# Junction potential at a KCl bridge: do the ion conductivities stay constant?

Dear colleague,

The formula for the junction error of your pH electrode treats the molar conductivities of K⁺ and Cl⁻ as the same numbers in ultrapure water and in the 3 molar bridge. I have dropped that assumption and worked out what changes at 60 °C. In the model below the error grows by 3.0 percent at first order, and its logarithmic dependence on the water resistivity survives.

## Where the assumption enters

Let $\phi_w$ and $\phi_b$ be the potentials in the water and in the bridge, and define $E_j=\phi_w-\phi_b$. The water contains H⁺ and OH⁻ alone, each at concentration $w$, and the bridge is neutral with the same $w$. I use Henderson's premise that every point of the junction is a mixture of the two end solutions. With $s$ the fraction of bridge solution,

$$[\mathrm{K^+}]=[\mathrm{Cl^-}]=sc,\qquad [\mathrm{H^+}]=[\mathrm{OH^-}]=w,\qquad 0\le s\le 1 .$$

At zero current and uniform temperature and pressure, Onsager reciprocity gives

$$F\,d\phi=-\sum_i \frac{t_i}{z_i}\,d\mu_i ,\qquad t_i=\frac{\lambda_i c_i}{\sum_j\lambda_j c_j},$$

where $\lambda_i$ is the molar conductivity of ion $i$ in the local mixture and $t_i$ its share of the current in a uniform solution of that composition. I take activities equal to concentrations, so $d\mu_i=RT\,d\ln c_i$. Since $w$ does not vary, H⁺ and OH⁻ drop out of the sum. They remain in the denominator of $t_i$ through the water conductivity $\kappa_w$, which I hold constant along the junction. Integrating from the bridge ($s=1$) to the water ($s=0$) gives

$$E_j=\frac{RT}{F}\int_0^1\frac{(\lambda_K-\lambda_{Cl})\,c\,ds}{(\lambda_K+\lambda_{Cl})\,c\,s+\kappa_w}. \tag{1}$$

Up to here $\lambda_K$ and $\lambda_{Cl}$ may depend on $s$. The assumption enters when they are replaced by their values at infinite dilution, $\lambda_K^0$ and $\lambda_{Cl}^0$. Write

$$\Lambda_0=\lambda_K^0+\lambda_{Cl}^0,\qquad \delta_0=\frac{\lambda_K^0-\lambda_{Cl}^0}{\Lambda_0},\qquad k=\frac{\kappa_w}{c\Lambda_0}.$$

The integral is then elementary, and for $k\ll1$

$$E_j^{(0)}=\frac{RT}{F}\,\delta_0\ln\!\left(1+\frac1k\right)\simeq\frac{RT}{F}\,\delta_0\ln\frac{c\Lambda_0}{\kappa_w}. \tag{2}$$

This is the familiar result. If Cl⁻ is the more mobile ion, $\delta_0<0$ and the water is negative with respect to the bridge.

## What replaces constant conductivities

Let the conductivities change by small amounts $\Delta\lambda_K(s)$ and $\Delta\lambda_{Cl}(s)$. Where the salt carries nearly all the current, the integrand of (1) is $d(s)/s$ with

$$d(s)=\frac{\lambda_K-\lambda_{Cl}}{\lambda_K+\lambda_{Cl}} .$$

To first order,

$$d(s)-\delta_0=\frac{\Delta\lambda_K-\Delta\lambda_{Cl}-\delta_0(\Delta\lambda_K+\Delta\lambda_{Cl})}{\Lambda_0}. \tag{3}$$

If both conductivities shrink by the same factor, the right-hand side vanishes. A fall in the conductivity of the bridge therefore does not by itself produce a correction. The two ions have to change by different factors.

The counterflow of water provides such a change. Each ion is surrounded by a cloud of opposite charge, and an electric field pulls this cloud, with the water in it, against the motion of the ion. In the dilute limit, K⁺ and Cl⁻ have clouds of equal size and equal charge magnitude, so both lose the same drift speed per unit field. Their molar conductivities fall by the same amount, which is a larger fraction for the slower ion. In the same limit the backflow varies inversely with the cloud radius, and the Debye radius varies as $s^{-1/2}$. This suggests the model

$$\lambda_i(s)=\lambda_i^0-b\sqrt{s}, \tag{4}$$

where $b$ is the loss at the full bridge concentration. I use the square-root form and equal losses up to the bridge as model premises, with $b$ as a free parameter.

## The first correction

Put (4) into (3) and define $g=2b/\Lambda_0$. Then

$$d(s)-\delta_0=\delta_0\,g\sqrt{s}.$$

The first correction follows by integration:

$$\Delta E_j=\frac{RT}{F}\,\delta_0\,g\int_0^1\frac{\sqrt s}{s}\,ds=\frac{RT}{F}\,2g\,\delta_0 . \tag{5}$$

It has the sign of $E_j^{(0)}$, so the error becomes larger in magnitude. The logarithm in (2) collects nearly equal contributions from the decades of dilution in which the salt carries nearly all the current, since the integrand there is close to $\delta_0/s$. The correction collects most of its value near the bridge: the decade next to the bridge supplies 68 percent of it.

Equation (5) neglects $\kappa_w$ beside the salt conductivity. Keeping it changes the integral to

$$\int_0^1\frac{s^{3/2}}{(s+k)^2}\,ds=2-\frac{3\pi}{2}\sqrt{k}+O(k),$$

so for small $k$ the correction tends to a constant that does not contain the resistivity of the water.

Model (4) can also be integrated without expanding in $g$. In the limit of small $k$, the substitution $s=y^2$ gives

$$E_j=\frac{RT}{F}\,\delta_0\left[\ln\frac{c\Lambda_0}{\kappa_w}+2\int_0^1\frac{g\,dy}{1-gy}\right]
=\frac{RT}{F}\,\delta_0\left[\ln\frac{c\Lambda_0}{\kappa_w}-2\ln(1-g)\right]. \tag{6}$$

The last term starts as $2g+g^2$, in agreement with (5).

## The size for your bridge

The temperature is 60 °C and the bridge concentration is 3000 mol/m³. The other inputs are assumed parameters of a model junction:

- $\lambda_K^0=$ 130 S cm²/mol and $\lambda_{Cl}^0=$ 138 S cm²/mol,
- a water resistivity of 4 × 10⁶ Ω cm,
- a counterflow loss $b=$ 30 S cm²/mol at the bridge concentration.

They give $\delta_0=$ −0.0299, $k=$ 3.11 × 10⁻⁷ and $g=$ 0.224. The thermal voltage $RT/F$ is 28.7 mV.

For the pH reading, let the cell voltage be the potential of the glass electrode lead minus that of the reference lead. It falls by $(RT/F)\ln 10$ per pH unit, and I take its constant to have been set with zero junction potential. The reading error is then $-E_jF/(RT\ln 10)$, which is positive here: the meter reads too high.

| Quantity | Potential (mV) | Reading error (pH) |
|---|---:|---:|
| Constant conductivities, eq. (2) | −12.8 | 0.194 |
| First correction, eq. (5) | −0.384 | 0.00580 |
| Full model correction, eq. (6) | −0.434 | 0.00657 |
| Corrected total, eq. (6) | −13.3 | 0.201 |

The first correction is less than one twentieth of the uncorrected potential. The water term $\tfrac{3\pi}{2}\sqrt{k}$ lowers it by 0.13 percent of its own value.

The integration of (1) along the junction is shown here as the contribution to $E_j$ per unit of $\ln s$, with constant conductivities and with model (4), at 60 °C, a bridge concentration of 3000 mol/m³, a water resistivity of 4 × 10⁶ Ω cm and $b=$ 30 S cm²/mol. Both curves rise from a negative plateau towards zero around $s=k$, where the water takes over the current. They nearly coincide in the dilute decades and separate close to the bridge at $s=1$, and the area between them is the correction.

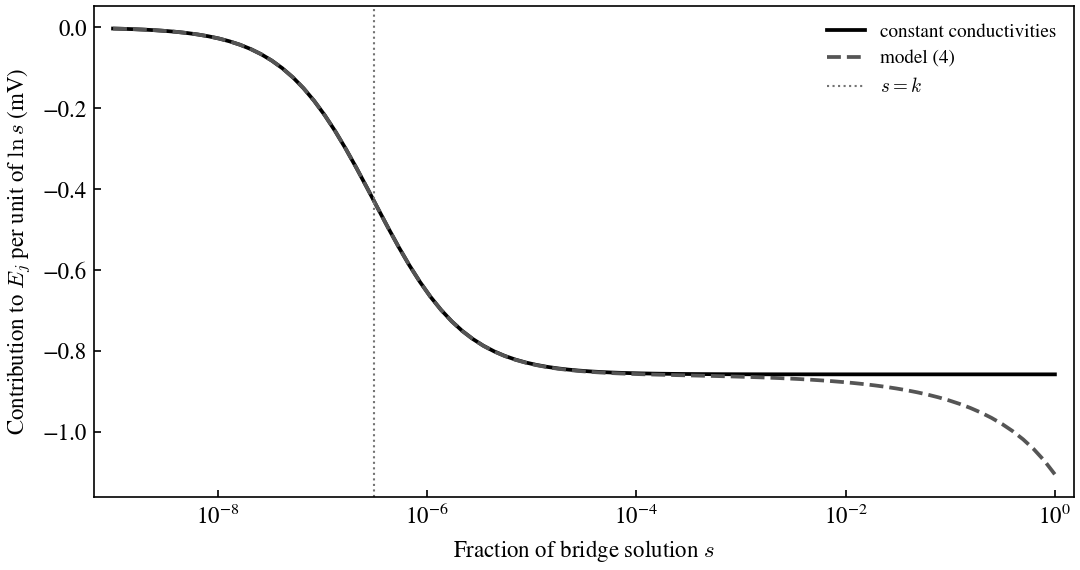

Now compare model waters of different resistivity at the same temperature and with the same ion conductivities. A tenfold higher resistivity adds 1.97 mV to the magnitude of $E_j$, with or without the correction, in the limit of small $k$. Dropping the assumption shifts the line of $E_j$ against the logarithm of resistivity and leaves its slope unchanged.

## Two shortcuts that go wrong

The first shortcut inserts the conductivities of the bridge everywhere in (2), in the prefactor as well as in the logarithm. With the parameters above this gives −16.3 mV, beyond the corrected total in magnitude. It applies the bridge value of $d$ to all the dilute decades, where $d$ has already returned to $\delta_0$.

The second shortcut keeps $\delta_0$ and inserts the lower bridge conductivity $c\Lambda_0(1-g)$ in the logarithm alone. This gives −12.6 mV. The magnitude now falls below that of the uncorrected value, so the shift has the wrong sign. In (6) the factor $(1-g)$ divides the argument of the logarithm twice, whereas the shortcut multiplies by it once.

## What to measure

You can eliminate $b$ in favour of the transport numbers at the bridge concentration. Let $d_c=t_K-t_{Cl}$ in the bridge. Model (4) gives $d_c=\delta_0/(1-g)$, and (6) becomes

$$E_j=\frac{RT}{F}\,\delta_0\left[\ln\frac{c\Lambda_0}{\kappa_w}+2\ln\frac{d_c}{\delta_0}\right]. \tag{7}$$

For the assumed parameters $d_c=$ −0.0385, against $\delta_0=$ −0.0299. The correction rests on this small difference, which sets a demand on the data.

To see how strict the demand is, let the two losses differ slightly: K⁺ loses $(b+a/2)\sqrt s$ and Cl⁻ loses $(b-a/2)\sqrt s$. Their sum is unchanged, and (3) yields the additional term $-a\sqrt s/\Lambda_0$. The potential changes by

$$\Delta E_j^{(a)}=-\frac{RT}{F}\,\frac{2a}{\Lambda_0}. \tag{8}$$

This term lacks the small factor $\delta_0$. An assumed mismatch of $a=$ 1 S cm²/mol shifts the potential by −0.214 mV, which is 56 percent of the first correction. The conductivity of the bridge, which fixes the sum of the two ionic values, cannot reveal such a mismatch. A transport-number measurement can, because it fixes their difference relative to that sum.

If you have transport numbers at several concentrations, you need neither the square-root law nor equal losses. For small $k$, and with $d(s)-\delta_0$ vanishing as a positive power of $s$, equation (1) gives

$$E_j-E_j^{(0)}=\frac{RT}{F}\int_0^1\frac{d(s)-\delta_0}{s}\,ds .$$

Plot $t_K-t_{Cl}$ against the logarithm of concentration, subtract the value at infinite dilution, and take the area up to the bridge concentration. Multiplied by $RT/F$, that area is the correction under the remaining premises: Henderson mixing, activities equal to concentrations, and a constant $\kappa_w$.